SELECTION RULE FOR CUBIC RASHBA DRIVING IN A CIRCULAR HOLE DOT

The result under comment. A heavy hole occupies the lowest orbit of an isotropic parabolic dot in the xy plane, with a magnetic field B along z. A uniform in-plane electric field oscillates at the Zeeman frequency. To first order in this drive, the spherical term k₊³ s₋ + h.c. causes no spin flip. This holds at first order in the strength of the term and at each higher order of perturbation theory. The warping term k₊k₋k₊ s₊ + h.c. changes the orbital angular momentum by one unit, and it does flip the spin at first order, with an amplitude that in weak field is proportional to the Zeeman splitting.

THE SETUP

Note 1, on "a heavy hole in a field".
The hole has charge +e with e > 0, in-plane mass m, and energy counted upward from the top of its band. SI units are used. The spin states ↑ and ↓ have angular momentum +3/2 and −3/2 along z, in units of ħ. The operator s₊ = |↑⟩⟨↓| raises the spin, s₋ is its adjoint, and σ_z = ±1 on ↑ and ↓. For any vector v in the plane, v± = v_x ± i v_y. In the symmetric gauge A = (B/2)(−y, x), with B > 0, the kinetic wave vector is k = (p − eA)/ħ. The unperturbed Hamiltonian is

H₀ = (ħ²k²/m + mω₀²r² + E_Z σ_z)/2.

E_Z may have either sign and is nonzero. The drive is −eEx cos ωt, with ħω = |E_Z|.

Note 2, on "the cubic terms".
Two spin-orbit terms are compared:

spherical: V_s = α(k₊³ s₋ + k₋³ s₊),
warping: V_w = γ(k₊k₋k₊ s₊ + k₋k₊k₋ s₋).

The coefficients are taken real. A phase in either one would multiply its own first-order amplitude and leave the modulus unchanged.

Note 3, on "why these two".
Let J = L_z/ħ + (3/2)σ_z. The operator s₊ raises J by 3, and k± shifts it by ±1. Multiplied by s₊, the four cubic products k₊³, k₊²k₋, k₊k₋² and k₋³ therefore shift J by 6, 4, 2 and 0. A fourfold axis along z admits shifts that are multiples of 4. The shift 0 is the spherical term, which survives every rotation about z. The shift 4 is the warping term, which needs the cubic crystal to supply the missing angular momentum.

Note 4, on "the order of the factors".
In a magnetic field k₊ and k₋ do not commute: [k₊, k₋] = 2eB/ħ. Since this is a number, the average of k₊²k₋, k₊k₋k₊ and k₋k₊² equals k₊k₋k₊. The symmetrised product is thus the one written in V_w. The spherical term contains powers of a single operator and has no ordering question.

Note 5, on "k± in a field still shifts L_z by one unit".
The vector potential obeys A₊ = iBx₊/2, so k₊ is a combination of p₊ and x₊. Both raise L_z by ħ. The counting therefore needs no correction for the field.

FIRST DERIVATION: A SUM OVER ORBITS

Note 6, on "the orbits".
Define ω_c = eB/m, Ω = √(ω₀² + ω_c²/4), ℓ = √(ħ/mΩ) and β = (1/2)ω_c/Ω. Expanding the kinetic energy gives

H₀ = (p²/m + mΩ²r² − ω_c L_z + E_Z σ_z)/2.

Two circular oscillators diagonalise the orbital part. The quantum created by a† carries L_z = +ħ and costs ħω_a. The quantum created by b† carries L_z = −ħ and costs ħω_b. Here

ω_a = Ω(1 − β), ω_b = Ω(1 + β), ω_aω_b = ω₀².

In these operators

x₊ = ℓ(a† + b),
k₊ = (i/ℓ)[(1 − β)a† − (1 + β)b].

The second line follows from p₊ = (iħ/ℓ)(a† − b) and eA₊ = iħβx₊/ℓ². The adjoints give x₋ and k₋, and x = (x₊ + x₋)/2.

Note 7, on "first order in the spin-orbit term".
The drive is diagonal in spin, so it has no element between |0↑⟩ and |0↓⟩. The spin-orbit term V first dresses these states with excited orbits, and the drive then connects the dressed states. Write the part of V that raises the spin as Q s₊, with Q an orbital operator. First-order perturbation theory gives the flip moment

X = ⟨↑′|x|↓′⟩ = Σₙ { −⟨0|x|n⟩⟨n|Q|0⟩/(εₙ + E_Z) + ⟨0|Q|n⟩⟨n|x|0⟩/(E_Z − εₙ) }.

Here εₙ is the orbital excitation energy. In the first path V acts on ↓ before x; in the second x acts before V. Both must be kept.

Note 8, on "no flip from the spherical term".
For V_s the operator is Q = αk₋³, which lowers L_z by 3ħ. Acting on the lowest orbit, x reaches orbits with L_z = ±ħ. The first path needs an orbit with L_z = −3ħ that x connects to L_z = 0, and there is none. The second path needs an orbit with L_z = +3ħ that x reaches from L_z = 0, and again there is none. Each term of the sum vanishes separately, so X = 0 at first order in α. No energy denominator has been used: any circular confinement with a nondegenerate L_z = 0 ground orbit gives the same zero.

Note 9, on "higher orders in the spherical term".
The term V_s commutes with J, and so does H₀. The dressed states therefore keep J = +3/2 and J = −3/2 at each order in α. The operator x changes J by ±1, while the flip needs a change of 3. The moment is zero at each order. The statement is confined to perturbation theory because a cubic term outgrows the quadratic kinetic energy at large k, and the sum of the two has no lowest level there.

Note 10, on "the warping term does flip the spin".
Now Q = γk₊k₋k₊, which raises L_z by ħ. Let |1a⟩ and |1b⟩ be the orbits with one quantum. Applying the three factors in turn to |0⟩, and keeping the part along |1a⟩, gives

⟨1a|k₊k₋k₊|0⟩ = (i/ℓ³)(1 − β)[(1 − β)² + (1 + β)²] = (2i/ℓ³)(1 − β)(1 + β²).

The adjoint product applied to |0⟩ gives in the same way

⟨0|k₊k₋k₊|1b⟩ = −(2i/ℓ³)(1 + β)(1 + β²).

The matrix elements of x between |0⟩ and either one-quantum orbit are ℓ/2. Hence

X = (iγ/ℓ²)(1 + β²)[−(1 − β)/(ħω_a + E_Z) + (1 + β)/(ħω_b − E_Z)].

With 1 − β = ω_a/Ω and 1 + β = ω_b/Ω, the bracket combines to 2E_Z/[(ħω_a + E_Z)(ħω_b − E_Z)]. The result is

X = 2iγ(1 + β²)E_Z / [ℓ²(ħω_a + E_Z)(ħω_b − E_Z)].

Note 11, on "allowed is weaker than nonzero".
Angular momentum permits both paths of Note 10, yet at E_Z = 0 they cancel. Counting alone proves the zero for V_s; it cannot prove a nonzero value for V_w. The sum supplies that proof for E_Z ≠ 0. In weak field, with E_Z proportional to B, the moment tends to

X → 2iγmE_Z/(ħ³ω₀),

so it starts linearly in B.

The two paths are equally large at B = 0 and separate as the field grows, so their difference |X| rises from zero but stays smaller than either path. The figure plots the moduli of the two contributions and of their sum, which have opposite signs in X, against B for the assumed values m = 0.2 electron masses, ħω₀ = 1 meV, γ = 100 meV nm³ and E_Z = gμ_B B with g = 2.

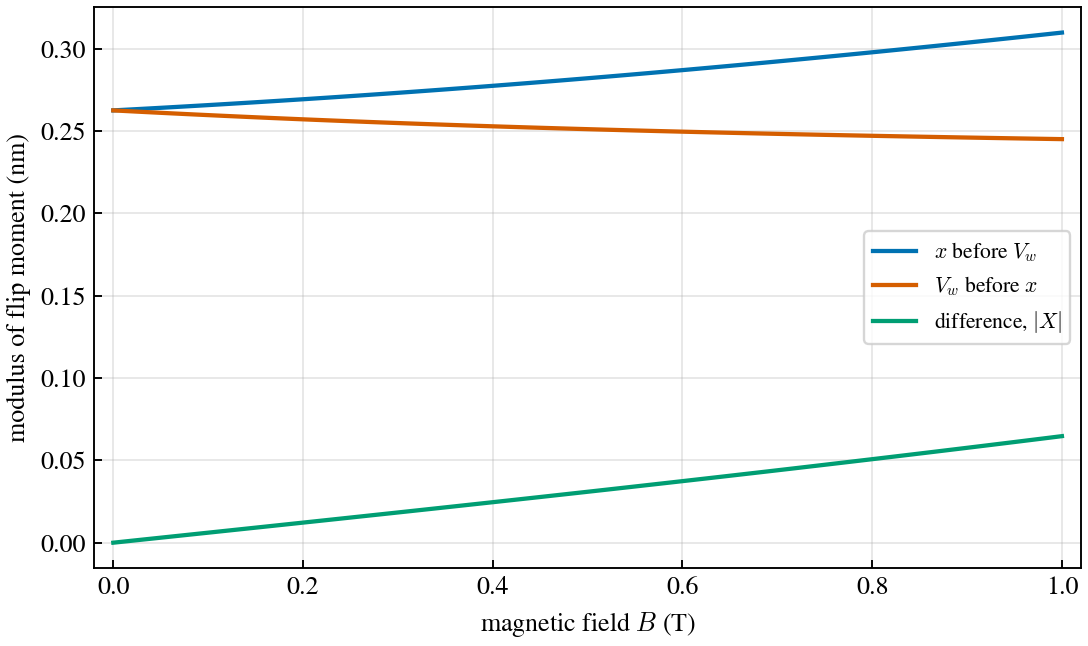

SECOND DERIVATION: RIDING WITH THE DOT

Note 12, on "a uniform force on a parabola".
This route uses no intermediate orbits. Let R(t) and P(t) solve Hamilton's classical equations for the orbital part of H₀ plus the drive. Define the displacement operator

D(t) = exp(iP·r/ħ) exp(−iR·p/ħ), with D†rD = r + R and D†pD = p + P.

Set Ψ = DΦ. The Hamiltonian for Φ is D†HD − iħD†(dD/dt). The last piece equals (dP/dt)·r − (dR/dt)·p plus a number that depends on time. The orbital Hamiltonian is quadratic, so its displacement produces itself, a number, and the linear terms r·∂H/∂R + p·∂H/∂P. Hamilton's equations turn these linear terms into −(dP/dt)·r + (dR/dt)·p, and everything linear cancels. The drive has disappeared from the orbital problem.

Note 13, on "where the drive went".
It reappears inside the spin-orbit term. Since A is linear in r, the kinetic wave vector shifts by a number:

k → k + K(t), K = (m/ħ) dR/dt.

In the moving frame the spin flip at first order in V is governed by the average of V(k + K) over the lowest orbit. The drive is switched on and off slowly, so that R contains no free oscillation of the dot and D returns to a pure phase at the end.

Note 14, on "the average of the spherical term".
In k₊ the operators a† and b commute. Acting on |0⟩, b gives zero, and ⟨0|a† gives zero on the other side. Therefore ⟨k₊⟩ = ⟨k₊²⟩ = ⟨k₊³⟩ = 0, and

⟨(k₊ + K₊)³⟩ = K₊³.

The terms with one power of K₊ are absent. As K is proportional to E, the spherical term has no spin-flip amplitude linear in the drive. This is the selection rule, obtained from the roundness of the momentum distribution.

Note 15, on "the average of the warping term".
The same expansion gives

⟨(k₊ + K₊)(k₋ + K₋)(k₊ + K₊)⟩ = K₊|K₊|² + K₊⟨k₊k₋ + k₋k₊⟩.

The last average is 2⟨k²⟩. For the lowest orbit, ψ = exp(−r²/2ℓ²)/(ℓ√π). Its gradient contributes 1/ℓ² to ⟨k²⟩ and the vector potential contributes β²/ℓ²; the cross term is proportional to L_z and vanishes. Thus 2⟨k²⟩ = 2(1 + β²)/ℓ², and the spin feels

H_flip = [2γ(1 + β²)/ℓ²][K₊(t)s₊ + K₋(t)s₋]

to first order in E.

Note 16, on "the trajectory".
Newton's equation for a positive charge in the field reads

d²R₊/dt² + iω_c dR₊/dt + ω₀²R₊ = (eE/m) cos ωt.

Let ν = E_Z/ħ, so that cos ωt = cos νt. The steady solution gives K₊ = K₁ exp(−iνt) + K₂ exp(iνt), with

K₁ = −iνeE/[2ħ(ω_a + ν)(ω_b − ν)],
K₂ = +iνeE/[2ħ(ω_a − ν)(ω_b + ν)].

The factors come from ω₀² + ω_cν − ν² = (ω_a + ν)(ω_b − ν) and its counterpart with ν reversed.

Note 17, on "the resonant part".
Under the Zeeman term s₊ evolves as s₊ exp(iνt). The component K₁ cancels this phase and drives the spin steadily. Its coefficient is

M = 2γ(1 + β²)K₁/ℓ² = −iγeE(1 + β²)E_Z/[ℓ²(ħω_a + E_Z)(ħω_b − E_Z)].

The first derivation gives −eEX/2 for the same coefficient, since half of the cosine is resonant. Inserting X from Note 10 reproduces M, including sign and phase.

Note 18, on "why the Zeeman splitting appears".
The coupling acts through the velocity of the dot, and the velocity at frequency ν is ν times the displacement. In the first derivation the same factor emerges from a near cancellation of two paths. Here it is visible before any sum is taken.

CONSEQUENCES

Note 19, on "the direction and sense of the drive".
Turning a linear drive by an angle φ in the plane multiplies K₁ by exp(iφ). The flip rate from V_w is therefore the same for all in-plane directions. A rotating field E₊ = E exp(−iνt) excites the component exp(−iνt) and flips the spin. The opposite rotation, E₊ = E exp(iνt), excites the other component and gives no resonant flip at first order in γ.

Note 20, on "what the spherical term does with a stronger drive".
The surviving average αK₊³ s₋ is cubic in E. Since s₋ evolves as exp(−iνt), its resonant part is the exp(iνt) component of K₊³, with coefficient 3αK₁K₂². A linear drive thus flips the spin through V_s at third order in E. This agrees with Note 9: three actions of the drive can change J by 3.

Note 21, on "a dot that is slightly elliptical".
Replace the circular parabola by one with frequencies ω_x and ω_y, and leave out the orbital effect of B. Then ⟨k_x²⟩ = mω_x/2ħ, and likewise for y, so ⟨k₊²⟩ = m(ω_x − ω_y)/2ħ. The spherical term acquires the linear part

3α[m(ω_x − ω_y)/2ħ]K₊(t)s₋ + h.c.

The selection rule is lifted in proportion to the difference of the two frequencies.

Note 22, on "strong warping of the band itself".
A fourfold dispersion adds a spin-independent term proportional to k₊⁴ + k₋⁴. It changes L_z by ±4ħ. Combined with k₊³ s₋ it can give a net change of −ħ, which x can compensate. Counting then no longer forbids a flip whose amplitude contains the product of α and the dispersion warping. The zero of Notes 8 and 9 belongs to the isotropic dispersion in H₀.

Note 23, on "a number for the flip rate".
Take a model hole dot with the isotropic dispersion of H₀ at B = 0.5 T and a drive amplitude E = 10000 V/m. The assumed parameters are m = 0.2 electron masses, ħω₀ = 1 meV, E_Z = gμ_B B with g = 2, and α = γ = 100 meV nm³. They give

E_Z = 0.0579 meV,
ℓ = 19.4 nm,
|X| = 0.0309 nm.

In the rotating-wave approximation the flip probability on resonance is sin²(|M|t/ħ), which repeats at the frequency 2|M|/h = eE|X|/h. For the warping term this is 74.8 MHz. The approximation requires eE|X| to be small against |E_Z|; the ratio here is 0.00534. The admixture of |1a⟩ by V_w has the amplitude 0.0259, which supports the use of first order in γ.

The spherical term contributes nothing linear in E. Its third-order coefficient from Note 20 corresponds to 6α|K₁K₂²|/h = 3.61 kHz. These rates are properties of the model.

WHAT EACH ROUTE ASSUMES

Note 24, on the premises shared by both.
The hole stays in one heavy-hole doublet described by H₀ and one cubic term at a time. The dispersion is isotropic and quadratic, B is perpendicular to the plane, and the drive is uniform, in the plane and diagonal in spin. The field changes neither α nor γ. The resonant spin dynamics is linear in the drive, except where Note 20 goes further.

Note 25, on the first route.
The zero for V_s needs rotational symmetry about z, a nondegenerate ground orbit with L_z = 0, and perturbation theory in α. It does not need a parabola. The value of X for V_w needs the parabola for its matrix elements and energies, first order in γ, and nonzero denominators ħω_a + E_Z and ħω_b − E_Z.

Note 26, on the second route.
The removal of the drive needs a quadratic orbital Hamiltonian and a force that is uniform across the dot. It holds for any drive amplitude. The averages need the lowest orbit of a circular parabola and first order in the spin-orbit term. The trajectory needs slow switching and a drive away from the orbital resonances ω_a and ω_b. This route gives the zero for V_s at first order in α; the extension to higher orders in Note 9 rests on the conservation of J.